\section*{Constant-dose-rate response with power-law annealing: solution key}

\subsection*{Question}

A model transistor in the readout electronics of an accelerator receives a total oxide dose $D$ at constant rate over one operating season of length $T$. Radiation-generated holes are captured in its oxide and anneal. The symbol $\Delta V\ge 0$ denotes the magnitude of the resulting negative threshold-voltage shift. The premises are as follows.

\begin{itemize}
\item In an oxide with empty traps, a small dose $\mathrm{d}D$ produces, at age $t$ after its delivery, the shift $C\,(t/t_0)^{-m}\,\mathrm{d}D$, with $0<m<1$. This law is taken for all $t>0$.
\item The number of traps is finite. The shift is $V_s$ when all are filled, so the filled fraction is $\theta=\Delta V/V_s$.
\item Capture per unit dose is proportional to the empty fraction $1-\theta$. It has no other dependence on the trapped charge. An annealed trap can capture again, and the annealing law does not depend on $\theta$.
\end{itemize}

The given data are $D=$ 10000 Gy (1 Gy = 1 J/kg) and $T=$ 1.5 × 10⁷ s. The assumed model parameters are $m=$ 0.2, $t_0=$ 1000 s, $C=$ 0.2 mV/Gy and $V_s=$ 300 mV. The traps are empty at the start.

(a) Find $\Delta V(T)$. (b) Find the factor by which the end-of-exposure shift changes when the same dose is delivered at twice the rate.

\subsection*{Wrong attempt: linear superposition despite filling traps}

\textbf{This attempt is wrong.} The dose delivered between $t'$ and $t'+\mathrm{d}t'$ is $(D/T)\,\mathrm{d}t'$, and its age at the end is $T-t'$. Adding the responses gives
\begin{equation}
\Delta V_{\mathrm{lin}}(T)=\frac{CD}{T}\int_0^T\left(\frac{T-t'}{t_0}\right)^{-m}\mathrm{d}t' .
\label{eq:wrong}
\end{equation}
The integral converges because $m<1$, and
\begin{equation}
\Delta V_{\mathrm{lin}}(T)=\frac{CD}{1-m}\left(\frac{T}{t_0}\right)^{-m}.
\label{eq:lin}
\end{equation}
The data give 365 mV. At fixed dose $T$ is inversely proportional to the dose rate, so the shift scales as the rate to the power $m$. Doubling the rate multiplies it by $2^m=$ 1.149.

\subsection*{Symptom}

The answer to (a) exceeds $V_s=$ 300 mV, the shift with every trap filled. It would require more filled traps than the oxide contains. During the exposure the same superposition gives $\Delta V_{\mathrm{lin}}(t)=\Delta V_{\mathrm{lin}}(T)\,(t/T)^{1-m}$, which reaches $V_s$ at
\begin{equation}
t_c=T\left(\frac{V_s}{\Delta V_{\mathrm{lin}}(T)}\right)^{1/(1-m)} .
\end{equation}
This time is 1.17 × 10⁷ s, before the end of the season.

\subsection*{Faulty line}

The fault lies in equation~\eqref{eq:wrong}. It gives each dose increment the response of an empty oxide. An increment delivered at $t'$ meets the empty fraction $1-\Delta V(t')/V_s$, which depends on all earlier increments. The responses therefore do not superpose with a fixed weight. The integration leading to equation~\eqref{eq:lin} is correct for the integral as written.

\subsection*{Mended derivation}

With the missing weight restored,
\begin{equation}
\Delta V(t)=\frac{CD}{T}\int_0^t\left[1-\frac{\Delta V(t')}{V_s}\right]\left(\frac{t-t'}{t_0}\right)^{-m}\mathrm{d}t' .
\label{eq:mended}
\end{equation}
Let $s=t/T$, $a=1-m$, $g=1-\Delta V/V_s$ and
\begin{equation}
K=\frac{CD}{V_s}\left(\frac{T}{t_0}\right)^{-m}.
\end{equation}
The empty fraction then obeys
\begin{equation}
g(s)=1-K\int_0^s g(u)\,(s-u)^{-m}\,\mathrm{d}u .
\label{eq:volterra}
\end{equation}
This is a linear Volterra equation with an integrable kernel, so it has one continuous solution. Insert $g(s)=\sum_{k\ge0}c_k s^{ka}$ with $c_0=1$. The beta integral gives
\begin{equation}
\int_0^s u^{ka}(s-u)^{-m}\,\mathrm{d}u=\frac{\Gamma(1+ka)\,\Gamma(a)}{\Gamma(1+(k+1)a)}\,s^{(k+1)a}.
\end{equation}
Comparing powers of $s$ yields
\begin{equation}
c_{k+1}=-K\,\Gamma(a)\,\frac{\Gamma(1+ka)}{\Gamma(1+(k+1)a)}\,c_k,
\qquad
c_k=\frac{[-K\,\Gamma(a)]^k}{\Gamma(1+ka)} .
\end{equation}
The ratio of successive terms tends to zero, so the series converges for every $s\ge0$. Its sum at $s=1$ is the Mittag-Leffler function $E_a(-z)$, and
\begin{equation}
\boxed{\;\Delta V(T)=V_s\left[1-E_{1-m}(-z)\right],\qquad
z=\Gamma(1-m)\,\frac{CD}{V_s}\left(\frac{T}{t_0}\right)^{-m}\;}
\label{eq:result}
\end{equation}
with
\begin{equation}
E_a(-z)=\sum_{k=0}^{\infty}\frac{(-z)^k}{\Gamma(1+ka)} .
\end{equation}

\textbf{Check of the ceiling.} For $0<a<1$, Pollard's theorem states that $E_a(-z)$ is completely monotone in $z\ge0$. It falls from 1 at $z=0$ towards 0, so $0<\Delta V(T)<V_s$ for every $z>0$.

\textbf{Check of the linear limit.} To first order in $z$ the bracket in equation~\eqref{eq:result} is $z/\Gamma(2-m)$. Since $\Gamma(2-m)=(1-m)\,\Gamma(1-m)$, equation~\eqref{eq:lin} returns when $V_s\to\infty$ with the other quantities fixed.

\textbf{Check of a closed case.} For $m=1/2$ the series sums to $E_{1/2}(-z)=e^{z^2}\,\mathrm{erfc}(z)$.

\subsection*{Size of the error over the season}

The data give $z=$ 1.13 and an empty fraction $E_{1-m}(-z)=$ 0.347 at the end of the season.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong attempt & Mended \\
\hline
$\Delta V(T)$ in mV & 365 & 196 \\
Factor for doubled rate, same dose & 1.149 & 1.065 \\
\hline
\end{tabular}
\end{center}

The wrong attempt overstates the shift by 169 mV, which is 86.5\% of the mended value.

The linear shift pulls steadily away from the mended one and crosses the ceiling $V_s$ at $t_c$, while the mended shift stays below the ceiling for the whole season. Both are plotted against the elapsed fraction $t/T$ of the season at constant dose rate, with $D=$ 10000 Gy, $T=$ 1.5 × 10⁷ s, $m=$ 0.2, $t_0=$ 1000 s, $C=$ 0.2 mV/Gy and $V_s=$ 300 mV held fixed.

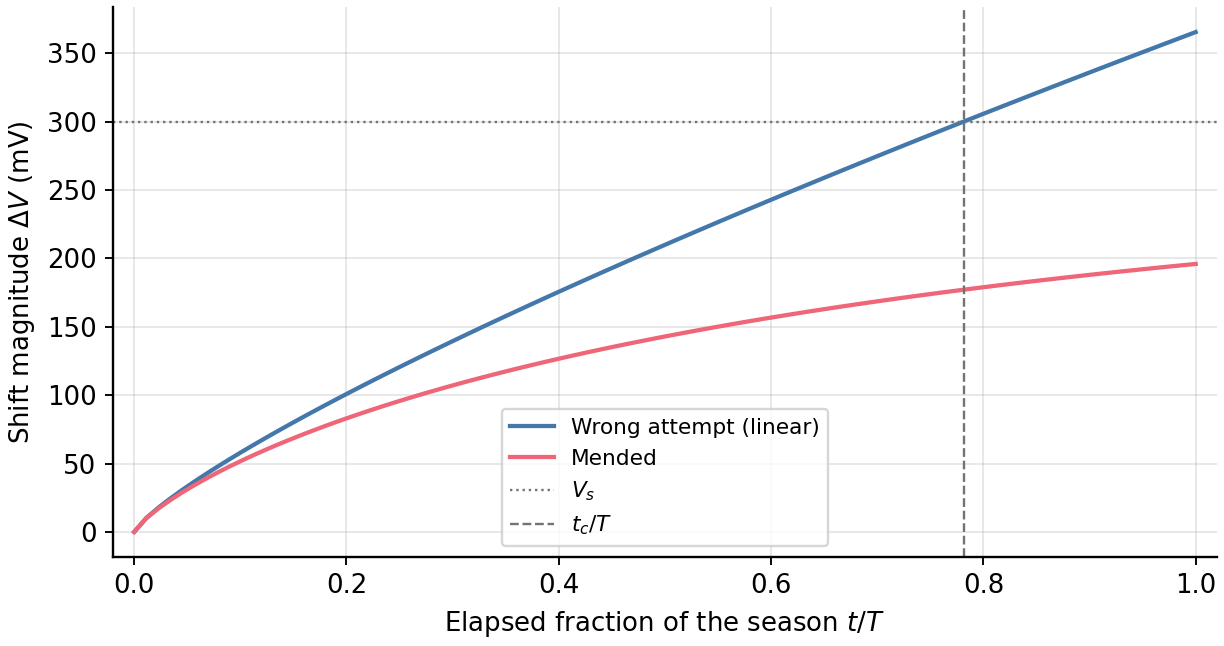

The dose-rate law changes too. At fixed dose $z$ is proportional to the rate to the power $m$. The function $F(z)=1-E_a(-z)$ is strictly concave with $F(0)=0$, hence $zF'(z)<F(z)$. The local exponent
\begin{equation}
\frac{\mathrm{d}\ln\Delta V}{\mathrm{d}\ln(\text{dose rate})}=m\,\frac{zF'(z)}{F(z)}
\end{equation}
is therefore smaller than $m$ for every finite $V_s$.

A bound shows when equation~\eqref{eq:lin} may be used in this model. Since $0<g\le1$, the mended shift never exceeds the linear one. Hence $g(u)\ge1-\Delta V_{\mathrm{lin}}(uT)/V_s$, and inserting this in equation~\eqref{eq:volterra} gives
\begin{equation}
0\le 1-\frac{\Delta V(T)}{\Delta V_{\mathrm{lin}}(T)}\le z\,\frac{\Gamma(1+a)}{\Gamma(1+2a)} .
\end{equation}
For the same season length, the right-hand side equals one tenth at a dose of 1350 Gy. Up to that dose the linear formula overstates the shift by at most one tenth of the linear value.

\subsection*{Answers}

(a) $\Delta V(T)=$ 196 mV. (b) Doubling the rate at fixed dose multiplies the shift by 1.065.